# Avalanche voltage of an impact-ionisation transistor with a uniform field

## Problem

An impact-ionisation transistor has an ungated, intrinsic GaAs region of length $L$ = 500 nm at 300 K. The axis $x$ runs from 0 to $L$ along the current. Electrons drift towards $+x$, holes towards $-x$. $F$ is the magnitude of the field, and $V=\int_0^L F\,dx$ is the whole potential drop across the region, built-in part included.

Electrons and holes have the same ionisation rate

$$\alpha(F)=A\,e^{-B/F},$$

the mean number of pairs that one carrier creates per unit length of drift. Data:

- $A$ = 3 × 10⁶ cm$^{-1}$ and $B$ = 2 × 10⁶ V/cm, both assumed
- band gap $E_g$ = 1.42 eV (300 K, compiled value, Wing 2021)
- static dielectric constant $\varepsilon_r$ = 12.87 (300 K, compiled value, Rakita 2019)
- residual ionised doping $N$ = 10¹⁵ cm$^{-3}$, assumed, for part (d) alone

Premises: the current is steady and one-dimensional; carriers move by drift; recombination and the space charge of mobile carriers are neglected; and $\alpha$ depends on the local field alone (local equilibrium). In parts (a) to (c) and (e) the region holds no fixed charge, so by Gauss's law $F=V/L$ throughout.

Find

(a) the breakdown voltage $V_B$ and the field $F_B$ at breakdown;
(b) the voltages at which the region multiplies a primary current by 10, 100 and 1000, and the voltage swing per decade of current there;
(c) whether the energy gap permits the local-equilibrium premise;
(d) the shift of $V_B$ due to $N$;
(e) the lengths for which the formula gives a breakdown, and how $V_B$ varies with $L$.

Since $A$ and $B$ are assumed, the voltages found are those of the model.

## Solution, as comments on its steps

### 1. Beside "the carriers multiply": two fluxes, one sum

Let $\phi_n$ be the number of electrons per area and time moving towards $+x$, and $\phi_p$ the number of holes moving towards $-x$. Both are positive. Each carrier creates $\alpha\,dx$ pairs in a slice $dx$, so the slice creates $\alpha(\phi_n+\phi_p)\,dx$ pairs per area and time. The new electrons leave on the right and the new holes on the left:

$$\frac{d\phi_n}{dx}=\alpha(\phi_n+\phi_p),\qquad \frac{d\phi_p}{dx}=-\alpha(\phi_n+\phi_p).$$

The minus sign does not mean that holes are lost. The hole flux grows in the direction of hole motion, which is $-x$. Adding the two equations shows that $\Phi=\phi_n+\phi_p$ is independent of $x$. The magnitude of the current density is $q\Phi$, where $q$ is the elementary charge.

### 2. Beside "integrate across the region": the boundary values

Let a primary electron flux $\phi_0$ enter at $x=0$ and a primary hole flux $\phi_L$ enter at $x=L$. Then $\phi_n(0)=\phi_0$ and $\phi_n(L)=\Phi-\phi_L$. Since $\Phi$ is constant, the first equation integrates to

$$\Phi-\phi_L-\phi_0=\Phi\int_0^L\alpha\,dx .$$

In a uniform field the integral is $\alpha L$, and the multiplication factor is

$$M=\frac{\Phi}{\phi_0+\phi_L}=\frac{1}{1-\alpha L}.$$

With equal rates, $M$ does not depend on which carrier starts the avalanche. A steady state with positive primary flux needs $\alpha L<1$. Breakdown is the limit $M\to\infty$, hence

$$\alpha(F_B)\,L=1 .$$

### 3. Beside "$\alpha L=1$": why one pair per crossing suffices

Suppose that electrons alone ionised. Then $d\phi_n/dx=\alpha\phi_n$ would give a gain $e^{\alpha L}$, which is finite for every finite $\alpha L$. The divergence thus comes from the feedback by holes.

A count of generations shows the same thing. A pair born at $x$ sends its electron over the distance $L-x$ and its hole over the distance $x$. Together they create on average

$$\alpha(L-x)+\alpha x=\alpha L$$

new pairs, wherever the parent pair was born. A primary electron crosses the full length and also creates $\alpha L$ pairs on average. For $\alpha L<1$ the generations add up to

$$M=1+\alpha L+(\alpha L)^2+\dots=\frac{1}{1-\alpha L}.$$

At $\alpha L=1$ each generation replaces itself on average, and the sum diverges.

### 4. Beside "solve for the voltage": part (a)

Insert $F=V/L$ into the breakdown condition:

$$A L\,e^{-BL/V_B}=1\quad\Longrightarrow\quad \frac{BL}{V_B}=\ln(AL)\quad\Longrightarrow\quad V_B=\frac{BL}{\ln(AL)} .$$

The length appears twice. In the numerator it converts a field into a voltage. In the logarithm it sets the rate that is needed, $1/L$.

The units follow the same division. The product $AL$ is a pure number, (3 × 10⁶ cm$^{-1}$) × (500 nm) = 150, with logarithm 5.011. The product $BL$ is a voltage, (2 × 10⁶ V/cm) × (500 nm) = 100 V. Therefore

$V_B$ = (100 V) / 5.011 = **20.0 V**,

$F_B=V_B/L$ = **3.99 × 10⁵ V/cm**.

The ionisation rate at this field is $1/L$ = 20000 cm$^{-1}$.

### 5. Beside "the current rises steeply": part (b)

A finite multiplication $M$ needs $\alpha L=1-1/M$. The algebra of comment 4 then gives

$$V_M=\frac{BL}{\ln\!\left(\dfrac{AL}{1-1/M}\right)},$$

which lies below $V_B$ and tends to it as $M\to\infty$.

For the slope, hold the primary flux fixed and differentiate $\ln M=-\ln(1-\alpha L)$. Since $d(\alpha L)/dV=\alpha L\,BL/V^2$ and $\alpha L/(1-\alpha L)=M-1$,

$$\frac{d\ln M}{dV}=(M-1)\frac{BL}{V^2},\qquad S=\frac{dV}{d\log_{10}M}=\frac{\ln 10}{M-1}\,\frac{V_M^2}{BL}.$$

| $M$ | $V_M$ (V) | $V_B-V_M$ (mV) | $S$ (mV per decade) |
|---|---|---|---|
| 10 | 19.547 | 411 | 977 |
| 100 | 19.918 | 40.0 | 92.3 |
| 1000 | 19.954 | 3.98 | 9.18 |

A current proportional to $e^{qV/k_BT}$ has the swing $(k_BT/q)\ln 10$ = 59.5 mV per decade at 300 K. The first two rows of the table lie above this value and the third lies below it. Because $V_M<V_B$, the avalanche is steeper than the thermal law whenever

$$M\ge 1+\frac{q}{k_BT}\,\frac{V_B^2}{BL},$$

whose right-hand side is 155 here. The swing $S$ refers to the voltage across the region. If a change of gate voltage changes $V$ by a smaller amount, the swing against gate voltage is larger than $S$ by the ratio of the two changes.

### 6. Beside "local equilibrium": part (c)

The count in comment 3 lets a carrier ionise from the moment of its birth. Energy conservation forbids this for a carrier born at the band edge that takes no net energy from the lattice. It must first gain at least $E_g$ from the field, and so must drift at least

$$d=\frac{E_g}{qF}.$$

At breakdown $d$ = (1.42 eV)/($q$ × 3.99 × 10⁵ V/cm) = 35.6 nm. In terms of the voltage,

$$\frac{d}{L}=\frac{E_g}{qV_B},$$

which is 0.071 here, less than a tenth. The condition $d\ll L$ is necessary for the premise, since a rate that depends on the local field alone ignores this distance. It is not sufficient: $E_g$ is a lower bound on the energy needed, and $d$ is a lower bound on the distance.

### 7. Beside "intrinsic, hence uniform": part (d)

Fixed charge of density $qN$ tilts the field. By Gauss's law the field changes across the region by

$$\Delta=\frac{qNL}{\varepsilon_r\varepsilon_0},$$

which is 7030 V/cm, or 1.76 percent of $F_B$. The derivation in comment 2 allows $\alpha$ to vary with $x$, so the condition is now $\int_0^L\alpha\,dx=1$.

Write $F=\bar F+\Delta s$, where $s$ runs uniformly from $-1/2$ to $1/2$ and $\bar F=V/L$. The mean of $s$ is zero and the mean of $s^2$ is $1/12$. To second order in $\Delta$,

$$L\left[\alpha(\bar F)+\frac{\Delta^2}{24}\,\alpha''(\bar F)\right]=1 .$$

The first-order term has cancelled: the high-field half gains what the low-field half loses. Now set $\bar F=F_B(1-\eta)$ and keep the leading order in $\eta$. With

$$\frac{\alpha''}{\alpha'}=\frac{B}{F^2}-\frac{2}{F},\qquad \frac{B}{F_B}=\ln(AL),$$

the result is

$$\eta=\frac{\Delta^2}{24F_B}\,\frac{\alpha''(F_B)}{\alpha'(F_B)}=\frac{\ln(AL)-2}{24}\left(\frac{\Delta}{F_B}\right)^2 .$$

The breakdown voltage falls by $\eta V_B$ = **0.777 mV**. The sign of the fixed charge does not matter, because $\Delta$ enters squared.

### 8. Beside "provided $AL>1$": part (e)

For a finite field the factor $e^{-B/F}$ lies between 0 and 1 and increases with $F$. Hence $\alpha L$ rises steadily from 0 towards $AL$ without reaching it. The equation $\alpha L=1$ has one solution if $AL>1$ and none if $AL\le1$. With the assumed $A$, a breakdown requires $L>1/A$ = 3.33 nm.

The derivative with respect to length is

$$\frac{dV_B}{dL}=B\,\frac{\ln(AL)-1}{[\ln(AL)]^2}.$$

It is positive for $AL>e$, which includes the given device. The growth is slower than proportional there: doubling $L$ multiplies $V_B$ by $2\ln(AL)/\ln(2AL)$ = 1.76.

At $AL=e$ the formula has a minimum, $V_{\min}=eB/A$ = 1.81 V, at $L=e/A$ = 9.06 nm. Below that length the formula makes $V_B$ rise again. Comment 6 tests the minimum: there $E_g/(qV_{\min})$ = 0.78, so a carrier needs more than half of the region to gain the gap energy. The condition $d\ll L$ is violated, and the minimum is a property of the formula outside its premises.

The plot below shows $V_B$ against $L$ on logarithmic axes, with $A$ = 3 × 10⁶ cm$^{-1}$ and $B$ = 2 × 10⁶ V/cm held fixed. The curve falls to its minimum at $L=e/A$ and rises beyond it. Near the minimum it lies close above the line $E_g/q$, and only at much greater lengths is it far above that line, as the condition $d\ll L$ requires.

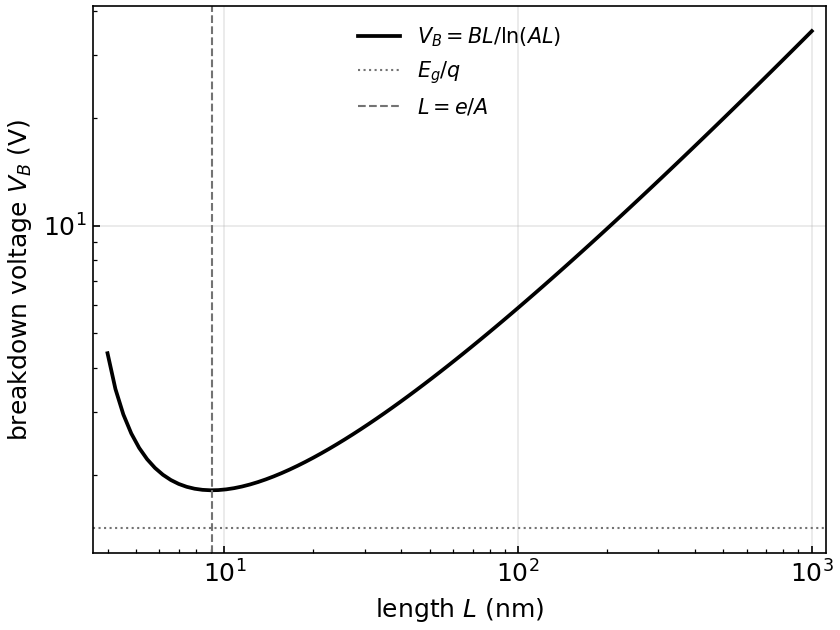

## Answers

(a) $V_B$ = 20.0 V and $F_B$ = 3.99 × 10⁵ V/cm.
(b) See the table in comment 5.
(c) The necessary condition is met with $d/L$ = 0.071.
(d) $V_B$ falls by 0.777 mV.
(e) The formula requires $L$ > 3.33 nm, and $V_B$ rises with $L$ above 9.06 nm; local equilibrium further requires $E_g/q\ll V_B$.